Question

Is the 1/√N law for the cut rate of a pad conditioner too high or too low when the grooves are not shallow?

A conditioning disc presses N equal diamond tips, rounded to a radius R, into a polishing pad of hardness H with a total load F. For shallow plastic ploughing, with each tip supported on its front half, the summed cross-section of the grooves is

S₀ = (4√2/3) F^(3/2) / [N^(1/2) (πH)^(3/2) R].   (1)

A cut rate proportional to this area is superlinear in the load and falls as 1/√N. I tried the formula on a disc with N = 100 active grits at F = 30 N, taking for a model tip and pad the assumed values R = 100 µm and H = 50 MPa. The shallow theory then gives a groove depth of 19.1 µm and a half-width of 61.8 µm, which is more than half the tip radius.

A circle lies inside the parabola that matches it at its lowest point, so I expected a spherical tip to cut less than (1) says. When I put the depth above into the area of a circular segment, I do get 2.9 % less. Is that the first correction? And what becomes of the square root?

Answer

The first correction has the opposite sign. The shallow-groove assumption enters the derivation twice, once in the shape of the groove and once in the depth at which the tip carries its load. You have corrected the shape and kept the depth. The depth correction is positive and, at first order, five times as large. Together they give

S ≈ S₀ (1 + 3ε/5),   with ε = F/(πNHR²).

For your model disc the first correction is +11.5 %, and the sum of all orders is +14.6 %. Here and below, a correction is measured relative to the shallow result at the same F, N, H and R.

1. The premises that stay

(a) The N active tips are rigid spheres of radius R whose lowest points lie in one plane parallel to the pad. Each carries the normal load f = F/N.

(b) The pad is flat and rigid-plastic. Where it touches a tip it exerts a uniform pressure H normal to the tip surface, with no friction. H does not depend on the depth.

(c) A moving tip touches the pad on the leading half of its submerged cap. The pad neither piles up ahead of the tip nor springs back behind it.

(d) Each tip cuts its own groove in fresh surface, and the cross-section A of that groove is the submerged part of the tip's outline. All tips slide at the speed v, and a fixed fraction k of the groove volume leaves the pad. The volume cut rate is then kvS with S = NA, so a relative correction to S is the same relative correction to the cut rate.

(e) A tip sinks no deeper than its equator: the depth h of its lowest point below the pad surface obeys h ≤ R.

Formula (1) needs one more assumption, h ≪ R. That is the one I will drop.

2. The load fixes the width

Let θ be the polar angle on the tip, measured from its lowest point, and let θ₁ be its value at the pad surface. The half-width of the groove is a = R sin θ₁. A surface element has the area R² sin θ dθ dφ, and the pressure on it has the vertical component H cos θ. On the leading half the azimuth φ spans an angle π, so

f = πHR² ∫ sin θ cos θ dθ  (θ from 0 to θ₁) = (π/2) H a².   (2)

This is the pressure times the projected area of the contact, a half disc of radius a. No small angle was used. Solving for the half-width,

a = √[2F/(πNH)].   (3)

Under premises (a) to (e), the load per tip and the hardness thus set the width of the groove, whatever the tip radius. The radius decides how deep a groove of that width is.

3. Where shallowness enters

At a height z above its lowest point the sphere has a half-width w given by

w² = 2Rz − z².   (4)

The derivation uses this outline in two places. The first is at the pad surface, z = h, where it ties the depth to the width:

a² = 2Rh − h².   (5)

The second is the area of the groove:

A = ∫ 2w dz  (z from 0 to h).   (6)

The shallow approximation drops z² from (4), which replaces the circle by the parabola w² = 2Rz. Then (5) and (3) give the depth

h₀ = a²/(2R) = F/(πNHR),

and (6) gives the area

A₀ = (4√2/3) R^(1/2) h₀^(3/2) = 2a³/(3R).   (7)

Multiplying by N reproduces (1). Each groove has an area proportional to (F/N)^(3/2) and there are N grooves, which leaves F^(3/2)/√N.

At the pad surface the dropped term h² is h/(2R) times the kept term 2Rh. The expansion parameter is therefore the shallow depth in units of the radius,

ε = h₀/R = a²/(2R²) = F/(πNHR²).   (8)

Premise (e) allows a to grow up to R, so the model covers 0 < ε ≤ 1/2.

4. The first correction, one place at a time

Take the shape first, at a given depth. From (4),

w = √(2Rz) · √(1 − z/(2R)) = √(2Rz) · (1 − z/(4R) + …).

Integrating term by term in (6),

A = (4√2/3) R^(1/2) h^(3/2) [1 − (3/20) h/R + …].   (9)

This is the effect you found: at equal depth the circular groove is smaller than the parabolic one, by the fraction 3ε/20 at first order.

But a sphere at the depth h₀ does not carry the load. By (5) its squared half-width there is 2Rh₀ − h₀² = 2Rh₀(1 − ε/2), so by (2) it supports the force f(1 − ε/2). For your disc that is 90.5 % of the applied load. The tip has to sink further, until its half-width reaches the value (3). The root of (5) with h ≤ R is

h = R [1 − √(1 − 2ε)] = h₀ (1 + ε/2 + …).   (10)

The area goes as the 3/2 power of the depth, so the extra depth multiplies it by 1 + 3ε/4 at first order. In the bracket of (9) we can put h/R = ε to the same order. The product of the two factors is

S/S₀ = (1 + 3ε/4 + …)(1 − 3ε/20 + …) = 1 + 3ε/5 + O(ε²).   (11)

In terms of the original variables,

S ≈ S₀ [1 + 3F/(5πNHR²)].   (12)

The added term scales as F^(5/2) N^(−3/2) H^(−5/2) R^(−3), so it grows faster with the load, and falls faster with the number of tips, than the leading term.

The sign can also be proved without a series. Equal loads mean equal widths, so compare the two grooves at the same a. At a distance y from the centre line, with |y| < a, the circular groove has the local depth

√(R² − y²) − √(R² − a²) = (a² − y²) / [√(R² − y²) + √(R² − a²)],

while the parabolic groove has the local depth (a² − y²)/(2R). The numerators agree, and the denominator for the circle is less than 2R. The circular groove is therefore the deeper one at every point between its edges.

5. All orders, and a bound on what the first correction leaves out

From (6), dA/dh = 2a. From (5), h = R − √(R² − a²), so dh/da = a/√(R² − a²). Hence

dA/da = 2a²/√(R² − a²).   (13)

Integrate this from zero width, write the running half-width as at with t between 0 and 1, and divide by A₀ = 2a³/(3R). The result is S = S₀ G(ε), with

G(ε) = 3 ∫ t² (1 − 2εt²)^(−1/2) dt  (t from 0 to 1).   (14)

With s = a/R = √(2ε), the integral is

G = (3/2)[arcsin s − s √(1 − s²)]/s³.   (15)

The integrand of (14) increases with ε. So G rises steadily from 1 in the shallow limit to 3π/4 at ε = 1/2, where the groove is a half disc of area πR²/2 and (7) gives 2R²/3.

For ε < 1/2 the binomial series of the integrand converges uniformly in t and can be integrated term by term:

G = Σ cₙ εⁿ = 1 + (3/5) ε + (9/14) ε² + (5/6) ε³ + …,

cₙ = 3 (2n)! / [2ⁿ (n!)² (2n + 3)].

The coefficient 3/5 agrees with (11). All the coefficients are positive, and successive ones have the ratio

cₙ₊₁/cₙ = [(2n + 1)/(n + 1)] · [(2n + 3)/(2n + 5)],

which is less than 2, because the first factor is less than 2 and the second less than 1. The terms beyond first order therefore add up to more than the ε² term, and to less than a geometric series that starts with that term and has the ratio 2ε:

(9/14) ε² < G − 1 − 3ε/5 < (9/14) ε²/(1 − 2ε).   (16)

In this model both (1) and (12) are lower bounds on the groove area.

6. The size for your disc

The following values belong to the model, since they rest on the assumed R and H. Each tip carries f = 0.300 N. Equation (3) gives a = 61.8 µm, and (8) gives ε = 0.191. The shallow depth is h₀ = 19.1 µm, while (10) gives h = 21.4 µm.

At first order the extra depth adds 14.3 % to the area and the narrower outline takes away 2.9 %. The net first correction is 3ε/5 = 11.5 %. The total groove area is

shallow formula (1): 0.157 mm²
with the first correction (12): 0.175 mm²
with the circular outline kept (15): 0.180 mm²

The full correction is 14.6 %, of which the first-order term supplies the fraction 0.78. The remainder is 3.2 % of S₀, between the bounds of 2.3 % and 3.8 % from (16).

The assumed parameters enter the correction through the product HR². With tips of twice the radius, ε is a quarter as large and the full correction is 3.0 %. In the other direction, premise (e) requires R ≥ a, so at this load per tip and this hardness the calculation covers radii down to 61.8 µm. At R = 100 µm it covers total loads up to (π/2)NHR² = 78.5 N.

7. What becomes of the square root

Define the local load exponent p = ∂ ln S/∂ ln F at fixed N, H and R. Since S is N times a function of F/N, the exponent of N at fixed F is

∂ ln S/∂ ln N = 1 − p.

By (3), a is proportional to √F, so p = (1/2)(a/A) dA/da. Inserting (13) and A = 2a³G/(3R),

p = (3/2)/[G √(1 − 2ε)] = 3/2 + 3ε/5 + O(ε²).   (17)

From S = S₀G we also have p = 3/2 + εG′/G, where G′ = dG/dε is positive. Thus p > 3/2 and 1 − p < −1/2 throughout 0 < ε < 1/2. Dropping the shallow assumption strengthens both conclusions drawn from (1): the cut rate rises faster than F^(3/2), and it falls faster than 1/√N when more tips share a fixed load.

For your disc, p = 1.66 and the exponent of N is −0.665. The first-order estimates are 1.61 and −0.615. At the same total load, with the same assumed R and H, other numbers of tips give:

N = 50: ε = 0.382, first correction 22.9 %, full correction 43.5 %, exponent of N −1.15
N = 100: ε = 0.191, first correction 11.5 %, full correction 14.6 %, exponent of N −0.665
N = 200: ε = 0.0955, first correction 5.7 %, full correction 6.4 %, exponent of N −0.567
N = 400: ε = 0.0477, first correction 2.9 %, full correction 3.0 %, exponent of N −0.531

Doubling the number of active grits from 100 to 200 multiplies the cut rate by G(ε/2)/[G(ε)√2] = 0.656, where the square-root law gives 0.707. As N grows at fixed load, ε falls as 1/N and the exponent tends to −1/2.

The full groove area lies above the straight line of the 1/√N law throughout, and it bends further away as fewer tips share the load and each sinks towards its equator. The plot shows S against N on logarithmic axes at F = 30 N, with the assumed R = 100 µm and H = 50 MPa. The first correction (12) closes most of the gap at your 100 grits but only about half of it at 50, while at large N all three curves merge.

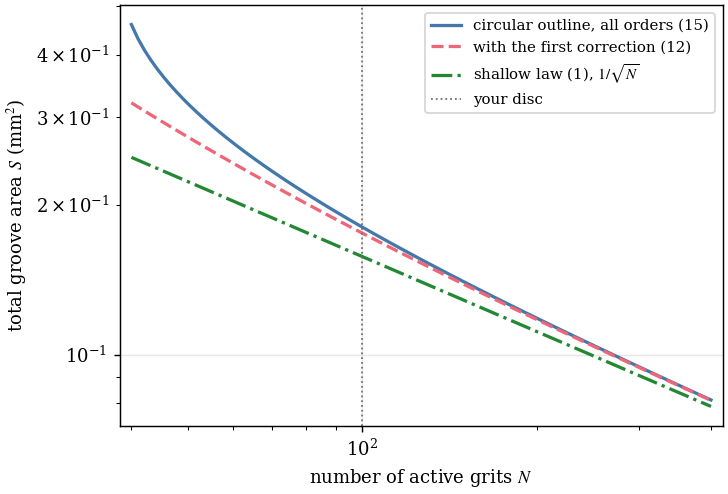

Because G is monotonic, a tolerance on (1) translates into a single limit on ε. For the groove area to exceed (1) by no more than 5 %, equation (15) requires ε ≤ 0.0764. With your assumed tip and pad that is a load of at most 0.12 N per tip, which means at most 12 N on 100 grits, or at least about 250 active grits at 30 N.